# Purity of heralded photons from a Gaussian joint spectrum

## Question

A birefringent silicon nitride guide is pumped by a pulse in its quasi-TE mode. Spontaneous four-wave mixing turns two pump photons into a signal and an idler photon, both in the quasi-TM mode, so the pair is polarised across the pump. Let $x$ and $y$ be the angular-frequency detunings of signal and idler from their band centres. The joint amplitude is

$$f(x,y)=N\exp(-ax^2-by^2-2cxy),\qquad a,b>0,\quad ab>c^2,$$

with real $a,b,c$ and $N>0$.

1. Obtain $a$, $b$ and $c$ for a model of the guide.
2. Derive the purity of the heralded signal photon by two independent methods.
3. State what each method assumes, and evaluate the purity for the model.

**Conventions.** The pair state is $|\psi\rangle=\iint f(x,y)\,|x\rangle_s|y\rangle_i\,dx\,dy$, with $\langle x|x'\rangle=\delta(x-x')$ and $\iint f^2\,dx\,dy=1$. Detuning integrals run over the whole real line. The signal and idler bands are separate, so the two photons are distinguishable. The idler detector responds equally at all idler frequencies and its record does not resolve frequency or time. Its click therefore leaves the signal in $\rho=\mathrm{Tr}_i|\psi\rangle\langle\psi|$. The purity is $P=\mathrm{Tr}\,\rho^2$.

**Result to be shown:**

$$\boxed{P=\sqrt{1-\frac{c^2}{ab}}}$$

## Part 1: coefficients for the guide

The model uses first-order perturbation theory for one pair, a coupling independent of frequency, and propagation constants linear in detuning. The band centres conserve energy and are phase matched, with power-dependent phase shifts included.

Let the pump amplitude be $A(\nu)\propto e^{-\nu^2/(2\sigma^2)}$ at the centre $z=0$ of the interaction region. Energy conservation gives the two pump photons detunings $\nu$ and $x+y-\nu$. Their combined amplitude is

$$\int A(\nu)A(x+y-\nu)\,d\nu\;\propto\; e^{-(x+y)^2/(4\sigma^2)} .$$

Write $k'_p,k'_s,k'_i$ for the inverse group velocities of pump, signal and idler. The phase mismatch is

$$\Delta k=k'_p\nu+k'_p(x+y-\nu)-k'_sx-k'_iy=(k'_p-k'_s)x+(k'_p-k'_i)y .$$

The variable $\nu$ has cancelled, so the integral over $z$ separates from the pump integral. For an assumed interaction weight $e^{-z^2/(2\ell^2)}$ along the guide,

$$\int_{-\infty}^{\infty}e^{-z^2/(2\ell^2)}e^{i\Delta k z}\,dz=\sqrt{2\pi}\,\ell\,e^{-\ell^2\Delta k^2/2}.$$

Define the walk-off times $D_s=\ell(k'_p-k'_s)$ and $D_i=\ell(k'_p-k'_i)$. The product of the two factors has the exponent

$$-\frac{(x+y)^2}{4\sigma^2}-\frac{(D_sx+D_iy)^2}{2}.$$

Comparison with $-ax^2-by^2-2cxy$ gives

$$a=\frac1{4\sigma^2}+\frac{D_s^2}{2},\qquad b=\frac1{4\sigma^2}+\frac{D_i^2}{2},\qquad c=\frac1{4\sigma^2}+\frac{D_sD_i}{2}.$$

Expanding the products,

$$ab-c^2=\frac{(D_s-D_i)^2}{8\sigma^2}.$$

The condition $ab>c^2$ thus holds whenever signal and idler have different group velocities.

## Part 2, method A: integrate the reduced density matrix

**Step A1: normalisation.** The integral of $f^2$ is a two-dimensional Gaussian integral:

$$1=N^2\iint e^{-2ax^2-2by^2-4cxy}\,dx\,dy=\frac{\pi N^2}{2\sqrt{ab-c^2}},
\qquad N^2=\frac{2\sqrt{ab-c^2}}{\pi}.$$

**Step A2: trace over the idler.** Since $f$ is real,

$$\rho(x,x')=\int f(x,y)f(x',y)\,dy
=N^2e^{-a(x^2+x'^2)}\int e^{-2by^2-2c(x+x')y}\,dy .$$

Completing the square in $y$ gives

$$\rho(x,x')=N^2\sqrt{\frac{\pi}{2b}}\,
\exp\!\left[-a(x^2+x'^2)+\frac{c^2(x+x')^2}{2b}\right].$$

**Step A3: trace of the square.** The matrix $\rho(x,x')$ is real and symmetric, so

$$P=\iint\rho(x,x')^2\,dx\,dx'
=\frac{\pi N^4}{2b}\iint
\exp\!\left[-2a(x^2+x'^2)+\frac{c^2(x+x')^2}{b}\right]dx\,dx'.$$

Rotate the variables to $s=(x+x')/\sqrt2$ and $d=(x-x')/\sqrt2$. The Jacobian is 1, $x^2+x'^2=s^2+d^2$ and $(x+x')^2=2s^2$. The double integral becomes

$$\int e^{-2ad^2}\,dd\int e^{-2(a-c^2/b)s^2}\,ds
=\frac{\pi}{2a\sqrt{1-c^2/(ab)}} .$$

It converges because $a>c^2/b$.

**Step A4: collect the factors.** With $N^4=4(ab-c^2)/\pi^2$,

$$P=\frac{4(ab-c^2)}{\pi^2}\cdot\frac{\pi}{2b}\cdot
\frac{\pi}{2a\sqrt{1-c^2/(ab)}}
=\frac{1-c^2/(ab)}{\sqrt{1-c^2/(ab)}}
=\sqrt{1-\frac{c^2}{ab}} .$$

This is the stated result. Because $c$ is real, $P=1$ if and only if $c=0$.

## Part 2, method B: find the Schmidt modes

This method writes the amplitude as a sum of products of orthonormal signal and idler modes, and reads the purity from the weights.

**Step B1: a sum over Hermite functions.** Let $H_n$ be the Hermite polynomials defined by $\sum_n H_n(u)z^n/n!=e^{2uz-z^2}$. The Gaussian integral

$$\frac1{\sqrt\pi}\int e^{2(v+it)z}e^{-t^2}\,dt=e^{2vz-z^2}$$

has the same generating function, with $v$ in place of $u$. Equating powers of $z$ gives

$$H_n(v)=\frac{2^n}{\sqrt\pi}\int (v+it)^n e^{-t^2}\,dt .$$

For real $\mu$ with $|\mu|<1$, insert this for one of the two polynomials and sum with the generating function:

$$\sum_{n=0}^{\infty}\frac{(\mu/2)^n}{n!}H_n(u)H_n(v)
=\frac1{\sqrt\pi}\int e^{2u\mu(v+it)-\mu^2(v+it)^2-t^2}\,dt .$$

Sum and integral may be exchanged. With $\zeta=\sqrt{v^2+t^2}$, the sum of absolute values is at most $e^{2|u\mu|\zeta+\mu^2\zeta^2}$, and its product with $e^{-t^2}$ is integrable for $\mu^2<1$. The integral over $t$ gives Mehler's formula

$$\sum_{n=0}^{\infty}\frac{(\mu/2)^n}{n!}H_n(u)H_n(v)
=\frac1{\sqrt{1-\mu^2}}\exp\!\left[\frac{2\mu uv-\mu^2(u^2+v^2)}{1-\mu^2}\right].$$

The functions $\varphi_n(u)=(2^nn!\sqrt\pi)^{-1/2}H_n(u)e^{-u^2/2}$ are orthonormal. In terms of them,

$$\sum_{n=0}^{\infty}\mu^n\varphi_n(u)\varphi_n(v)
=\frac{1}{\sqrt{\pi(1-\mu^2)}}\exp\!\left[-\frac{1+\mu^2}{2(1-\mu^2)}(u^2+v^2)+\frac{2\mu uv}{1-\mu^2}\right].$$

**Step B2: match the joint amplitude.** Set

$$r=\frac{c}{\sqrt{ab}},\qquad q=\sqrt{1-r^2},\qquad \mu=-\frac{r}{1+q}.$$

Since $r^2=(1-q)(1+q)$,

$$\mu^2=\frac{1-q}{1+q}<1,\qquad \frac{1-\mu^2}{1+\mu^2}=q,\qquad \frac{2\mu}{1+\mu^2}=-r .$$

Choose $u=\kappa_sx$ and $v=\kappa_iy$ with $\kappa_s^2=2aq$ and $\kappa_i^2=2bq$. The square terms of the exponent become

$$-\frac{1}{2q}\left(2aq\,x^2+2bq\,y^2\right)=-ax^2-by^2 .$$

For the cross term, $\kappa_s\kappa_i=2q\sqrt{ab}$ and $q/(1-\mu^2)=1/(1+\mu^2)$, so

$$\frac{2\mu}{1-\mu^2}\,\kappa_s\kappa_i\,xy
=\frac{4\mu\sqrt{ab}}{1+\mu^2}\,xy=-2r\sqrt{ab}\,xy=-2cxy .$$

All three coefficients agree.

**Step B3: read off the weights.** The signal modes $\sqrt{\kappa_s}\,\varphi_n(\kappa_sx)$ are orthonormal, as are the idler modes $\sqrt{\kappa_i}\,\varphi_n(\kappa_iy)$. The amplitude of mode pair $n$ is proportional to $\mu^n$. Its probability $\lambda_n$ is proportional to $\mu^{2n}$, and $\sum_n\lambda_n=1$ fixes

$$\lambda_n=(1-\mu^2)\mu^{2n}.$$

The orthonormal idler modes remove all cross terms from the partial trace. Hence $\rho$ is diagonal in the signal modes, with eigenvalues $\lambda_n$.

**Step B4: sum the squares.** The geometric series gives

$$P=\sum_{n=0}^{\infty}\lambda_n^2=\frac{(1-\mu^2)^2}{1-\mu^4}
=\frac{1-\mu^2}{1+\mu^2}=q=\sqrt{1-\frac{c^2}{ab}} .$$

The same steps give the largest weight, $\lambda_0=1-\mu^2=2P/(1+P)$.

## Part 3: what each method assumes

**Shared premises.** Both methods take one pair in a pure joint state, a Gaussian amplitude with $a,b>0$ and $ab>c^2$, real coefficients, and the frequency-uniform heralding stated above.

**Method A** uses convergent Gaussian integrals and the kernel form of the trace. It needs no eigenfunctions of $\rho$. The inequality $ab>c^2$ enters through the normalisation and the integral over $s$. The reality of $c$ enters in step A2, where $c$ multiplies the sum $x+x'$.

**Method B** uses the orthonormality of the Hermite functions and Mehler's formula with $|\mu|<1$. It needs neither the kernel $\rho(x,x')$ nor the constant $N$. The inequality $ab>c^2$ enters by making $q$ real and positive, which gives $|\mu|<1$. The reality of $c$ makes $\mu$ real.

**What a phase changes.** Factors $e^{-i\alpha x^2}$ and $e^{-i\beta y^2}$ with real $\alpha,\beta$ act as separate unitary operations on signal and idler, so they leave $P$ unchanged. A phase in the cross term acts differently. Replace $c$ by $i\kappa$ with real $\kappa$. Then $|f|^2$ has no cross term and $N^2=2\sqrt{ab}/\pi$. The idler integral in step A2 now contains $-2i\kappa(x-x')y$ and yields the factor $e^{-\kappa^2(x-x')^2/(2b)}$. Repeating step A3 with $|\rho|^2$ gives

$$P=\frac{1}{\sqrt{1+\kappa^2/(ab)}} .$$

An intensity $|f|^2$ without correlation therefore does not establish unit purity unless the phase is known.

## Part 3: evaluation for the model

The pump bandwidth is $\sigma=$ 3 ps$^{-1}$, with the radian counted as 1. The interaction width is assumed to be $\ell=$ 1 cm. The assumed group indices are 2.10 for the pump, 2.08 for the signal and 2.11 for the idler. An inverse group velocity is the group index divided by the vacuum speed of light.

| Quantity | Value |
|---|---|
| $D_s$ | 0.667 ps |
| $D_i$ | −0.334 ps |
| $a$ | 0.250 ps$^2$ |
| $b$ | 0.0834 ps$^2$ |
| $c$ | −0.0835 ps$^2$ |
| $P$ | 0.816 |
| $\lambda_0$ | 0.899 |

**Pump bandwidth for unit purity.** Setting $c=0$ requires

$$D_sD_i=-\frac{1}{2\sigma^2}.$$

The walk-off times must have opposite signs, so the inverse group velocity of the pump must lie between those of signal and idler. The assumed indices meet this condition. Solving for the bandwidth gives

$$\sigma_0=\frac{1}{\sqrt{-2D_sD_i}},$$

which is 1.50 ps$^{-1}$ for the model. The given pump is broader than this. Its positive contribution $1/(4\sigma^2)$ to $c$ is then too small to cancel the negative term $D_sD_i/2$, which accounts for the negative $c$ in the table. Changing the bandwidth to $\sigma_0$, with the other parameters fixed, raises the model's purity from 0.816 to 1.

How does the purity change as the pump bandwidth moves away from $\sigma_0$? The plot shows $P$ against $\sigma$ for the model, with $\ell=$ 1 cm and the group indices 2.10 for the pump, 2.08 for the signal and 2.11 for the idler held fixed. The purity reaches 1 at $\sigma_0$ and falls for both narrower and broader pumps, with the given pump on the broader side.

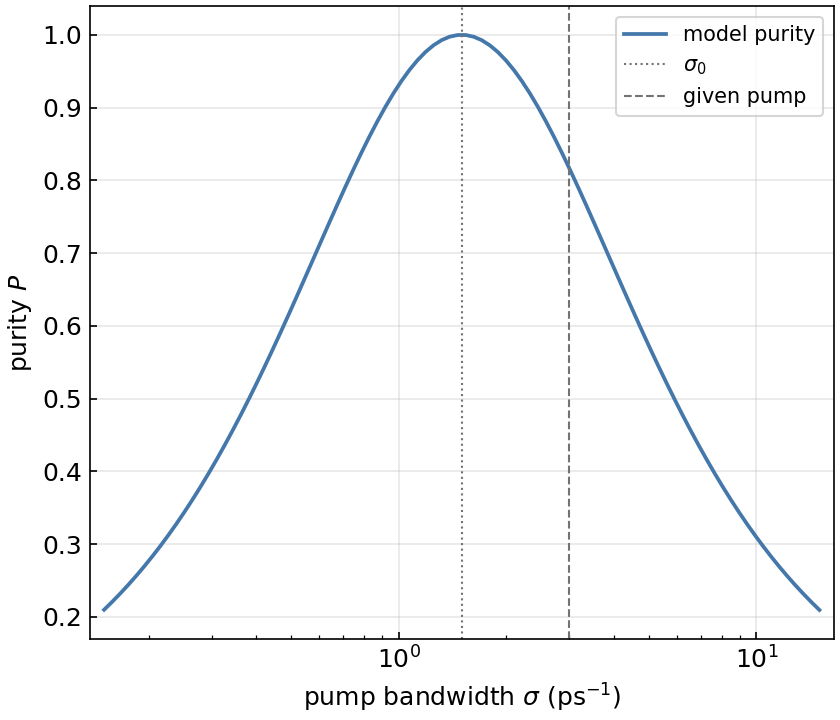

